# Appendix: Singular spectrum of the Laplace and Stieltjes kernels in a two-line model

## A.1 The general statement

Let $A(w)$ be a zero-temperature spectral function, with the excitation energy $w>0$ measured from the ground state. We set $\hbar=1$, express energies in a fixed unit, and use the square-integral norm with uniform weight on the half line. The Laplace and Stieltjes transforms are

$$(\mathcal LA)(\tau)=\int_0^\infty e^{-\tau w}A(w)\,dw,\qquad (\mathcal SA)(x)=\int_0^\infty\frac{A(w)}{x+w}\,dw ,$$

with $\tau,x>0$. Both kernels are real and symmetric, and $\mathcal S=\mathcal L^2$ because $\int_0^\infty e^{-\tau(x+w)}d\tau=1/(x+w)$.

With $u=\ln w$, the map $A(w)\mapsto e^{u/2}A(e^u)$ preserves the norm. It turns the functions

$$\phi_s(w)=\frac{w^{-1/2+is}}{\sqrt{2\pi}},\qquad s\ \text{real},$$

into plane waves, so they form a complete set normalised to $\delta(s-s')$. Euler's integral gives

$$\mathcal L\phi_s=\Gamma(\tfrac12+is)\,\phi_{-s},\qquad \mathcal S\phi_s=\Gamma(\tfrac12+is)\,\Gamma(\tfrac12-is)\,\phi_s .$$

By the reflection formula for $\Gamma$, the singular values are

$$\sigma_L(s)=|\Gamma(\tfrac12+is)|=\sqrt{\frac{\pi}{\cosh\pi s}},\qquad \sigma_S(s)=\frac{\pi}{\cosh\pi s}. \tag{A1}$$

We take the error of the data to be the same in every component $s$, and define the relative noise $\epsilon<1$ as this error divided by the signal that a unit amplitude produces at $s=0$. A component of unit amplitude then exceeds the noise if $\sigma(s)/\sigma(0)>\epsilon$, that is, if $|s|<s_{\max}$, where

$$s_{\max}^{L}=\frac1\pi\operatorname{arcosh}\frac1{\epsilon^{2}},\qquad s_{\max}^{S}=\frac1\pi\operatorname{arcosh}\frac1\epsilon . \tag{A2}$$

For $\epsilon\to0$ the leading terms are $(2/\pi)\ln(1/\epsilon)$ and $(1/\pi)\ln(1/\epsilon)$. An inversion that discards the other components returns $e^{u/2}A(e^u)$ convolved with $\sin(s_{\max}u)/(\pi u)$. The first zero of this function defines the resolution in $\ln w$:

$$\delta=\frac{\pi}{s_{\max}},\qquad \delta_L\sim\frac{\pi^2}{2\ln(1/\epsilon)}\quad(\epsilon\to0). \tag{A3}$$

## A.2 Two lines

The model consists of an exciton line at $w_0$ and a line at $w_1>w_0$ that stands for the continuum onset:

$$A(w)=\sum_{j=0,1}a_j\sqrt{w_j}\,\delta(w-w_j),\qquad \Delta=\ln\frac{w_1}{w_0}.$$

The positions are known, and the real amplitudes $a_j$ are to be found. The factor $\sqrt{w_j}$ makes each line a delta function of weight $a_j$ in $e^{u/2}A(e^u)$.

A line of unit amplitude has the image $\sqrt{w_j}\,e^{-\tau w_j}$ under $\mathcal L$ and $\sqrt{w_j}/(x+w_j)$ under $\mathcal S$. Integration over $\tau$ or $x$ gives the overlaps of the two images:

$$g_L(\Delta)=\frac{\sqrt{w_0w_1}}{w_0+w_1}=\frac1{2\cosh(\Delta/2)},\qquad g_S(\Delta)=\frac{\sqrt{w_0w_1}\,\Delta}{w_1-w_0}=\frac{\Delta}{2\sinh(\Delta/2)} .$$

The Gram matrix of the images is

$$\begin{pmatrix}g(0)&g(\Delta)\\ g(\Delta)&g(0)\end{pmatrix},\qquad g_L(0)=\tfrac12,\quad g_S(0)=1 .$$

Its eigenvectors are $(1,\pm1)/\sqrt2$, and its eigenvalues $\mu_\pm^2=g(0)\pm g(\Delta)$ are the squared singular values of the model. The even mode changes both amplitudes together, and the odd mode transfers amplitude between exciton and onset. The ratio $r=\mu_-/\mu_+$ is

$$r_L=\tanh\frac\Delta4,\qquad r_S=\sqrt{\frac{\sinh(\Delta/2)-\Delta/2}{\sinh(\Delta/2)+\Delta/2}} . \tag{A4}$$

In the two-line model we define $\epsilon$ as the data error divided by the signal $\mu_+$ of an even mode of unit amplitude. An odd mode of unit amplitude then exceeds the noise if $r>\epsilon$.

The two-line model contains the whole spectrum (A1). A line of unit amplitude has the coefficients $e^{-is\ln w_j}/\sqrt{2\pi}$ in the basis $\phi_s$. Parseval's theorem and Fourier inversion therefore give

$$g(\Delta)=\frac1{2\pi}\int_{-\infty}^\infty\sigma^2(s)\,e^{is\Delta}\,ds,\qquad \sigma^2(s)=\int_{-\infty}^\infty g(\Delta)\,e^{-is\Delta}\,d\Delta ,$$

with $g$ continued as an even function. Inserting $g_L$ and $g_S$ in the second integral returns $\pi/\cosh\pi s$ and $\pi^2/\cosh^2\pi s$. The splitting $\mu_+^2-\mu_-^2=2g(\Delta)$, known for all separations, thus determines the singular values of the full kernel.

The first integral also gives

$$\mu_-^2=\frac1\pi\int_{-\infty}^\infty\sigma^2(s)\,\sin^2\frac{s\Delta}{2}\,ds . \tag{A5}$$

The odd mode has components of order $s\Delta$ at small $s$, where the kernel transmits best. Accordingly, the ratios (A4) vanish linearly as $\Delta\to0$, with $r_L\sim\Delta/4$ and $r_S\sim\Delta/(4\sqrt3)$. The general condition $\delta<\Delta$ instead requires $\epsilon<\epsilon^*$, with thresholds that are exponentially small in $1/\Delta$:

$$\epsilon_L^*=\frac1{\sqrt{\cosh(\pi^2/\Delta)}},\qquad \epsilon_S^*=(\epsilon_L^*)^2 . \tag{A6}$$

## A.3 From two lines to the exponential law

For the Laplace kernel, the passage between the two laws follows in closed form. Replace the onset line by a ladder $w_k=w_0e^{k\Delta}$, $k=1,\dots,N$, with unknown amplitudes of either sign. Let $d_N$ be the distance of the normalised exciton image from the span of the $N$ other images. A least-squares fit obtains $a_0$ from the part of the exciton image orthogonal to that span. A data error whose norm is $\epsilon$ times that of the exciton signal therefore changes $a_0$ by a fraction of up to $\epsilon/d_N$.

The squared distance is the ratio of the Gram determinants of the normalised images with and without the exciton. Cauchy's formula,

$$\det\left[\frac1{w_i+w_j}\right]=\frac{\prod_{i<j}(w_i-w_j)^2}{\prod_{i,j}(w_i+w_j)},$$

reduces it to the factors that contain $w_0$:

$$d_N=\prod_{k=1}^N\frac{|w_k-w_0|}{w_k+w_0}=\prod_{k=1}^N\tanh\frac{k\Delta}2 . \tag{A7}$$

For $N\to\infty$, Gauss's identity $\prod_{k\ge1}(1-q^k)/(1+q^k)=\sum_{n=-\infty}^{\infty}(-1)^nq^{n^2}$ with $q=e^{-\Delta}$, followed by Poisson summation, gives

$$d_\infty=2\sqrt{\frac\pi\Delta}\,\sum_{m=0}^\infty e^{-\pi^2(m+1/2)^2/\Delta}\sim2\sqrt{\frac\pi\Delta}\;e^{-\pi^2/(4\Delta)}\qquad(\Delta\to0). \tag{A8}$$

If the ladder is infinite both above and below $w_0$, each factor in (A7) occurs twice and the distance is $d_\infty^2$. Since $\epsilon_L^*\sim\sqrt2\,e^{-\pi^2/(2\Delta)}$,

$$d_\infty^2\sim\frac{2\sqrt2\,\pi}{\Delta}\,\epsilon_L^* . \tag{A9}$$

Setting $d_\infty^2=\epsilon$ gives, to leading order, $\Delta=\pi^2/[2\ln(1/\epsilon)]$, which is the general resolution (A3). A line inside a ladder of unknown lines that is infinite on both sides thus obeys the general law to leading order. For a line at the lower edge of a ladder that is infinite on one side, the exponent is halved.

The tolerable noise falls only linearly with decreasing $\Delta$ for two lines, but exponentially in $1/\Delta$ once the exciton has an infinite ladder of unknown neighbours. The figure shows this for Laplace data through $r_L$ of (A4), the distances $d_\infty$ and $d_\infty^2$ from (A8), and the general threshold $\epsilon_L^*$ of (A6), which $d_\infty^2$ follows at small $\Delta$ up to the algebraic factor in (A9). At the separation $\Delta$ = 0.120 used below for LiF (vertical line), the thresholds range from $r_L$ = 0.0299 down to $\epsilon_L^*$ = 1.67 × 10⁻¹⁸.

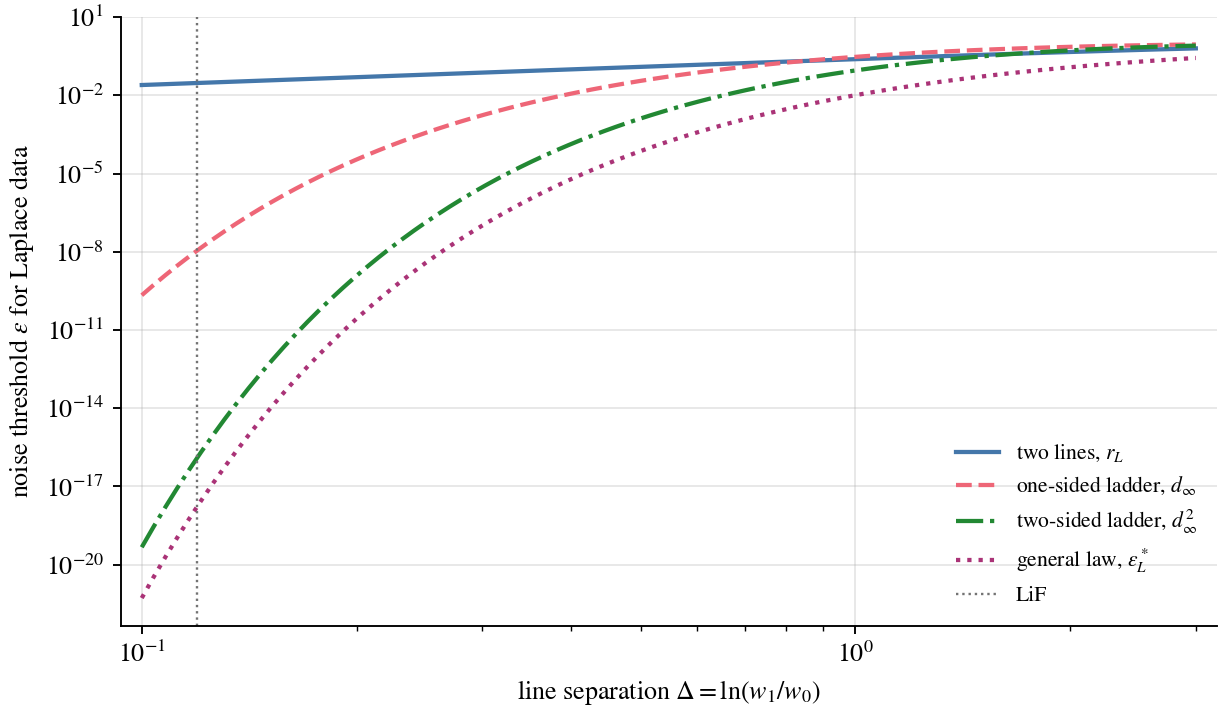

## A.4 Numbers for LiF

We use the compiled fundamental gap $E_g$ = 14.2 eV (Wing 2021) and the compiled binding energy of the lowest singlet exciton, $E_b$ = 1.6 eV (Yang 2013). Then $w_1=E_g$, $w_0=E_g-E_b$ = 12.6 eV and $\Delta$ = 0.120. The line representation of the continuum and the three noise levels below are assumed, so the results are those of the model.

Equations (A2) and (A3) give the following values. The last column is the energy interval above the exciton that corresponds to $\delta_L$.

| $\epsilon$ | $s_{\max}^L$ | $\delta_L$ | $s_{\max}^S$ | $\delta_S$ | $w_0(e^{\delta_L}-1)$ in eV |
|---|---|---|---|---|---|
| 10⁻⁴ | 6.08 | 0.516 | 3.15 | 0.997 | 8.52 |
| 10⁻⁸ | 11.9 | 0.263 | 6.08 | 0.516 | 3.79 |
| 10⁻¹² | 17.8 | 0.176 | 9.02 | 0.348 | 2.43 |

In every row $\delta_S>\delta_L>\Delta$, so the truncated inversion does not resolve the exciton from the onset. Resolving them requires $s_{\max}>\pi/\Delta$ = 26.3. By (A6), the noise must then lie below $\epsilon_L^*$ = 1.67 × 10⁻¹⁸ for Laplace data, or below $\epsilon_S^*$ = 2.79 × 10⁻³⁶ for Stieltjes data.

The two-line model has $r_L$ = 0.0299 and $r_S$ = 0.0173, both above all three noise levels. Its two amplitudes are recovered from small $s$: for the Laplace kernel, 94.8 percent of the integral (A5) comes from $|s|<2$.

Adding continuum lines reduces the distance according to (A7) and (A8):

| $N$ | 1 | 2 | 3 | 4 | 5 | 10 | $\infty$ |
|---|---|---|---|---|---|---|---|
| $d_N$ | 0.0597 | 0.00710 | 0.00126 | 2.96 × 10⁻⁴ | 8.58 × 10⁻⁵ | 1.37 × 10⁻⁶ | 1.11 × 10⁻⁸ |

At $\epsilon$ = 10⁻⁴, the largest relative error $\epsilon/d_N$ of the exciton amplitude first exceeds one at $N=5$. At $\epsilon$ = 10⁻¹², it is 9.0 × 10⁻⁵ for the infinite ladder above an empty gap. With an infinite ladder of the same spacing below the exciton as well, the distance drops to $d_\infty^2$ = 1.24 × 10⁻¹⁶, and the error bound exceeds one at all three noise levels. This distance is the general threshold $\epsilon_L^*$ multiplied by the algebraic factor of (A9), $2\sqrt2\,\pi/\Delta$ = 74.3.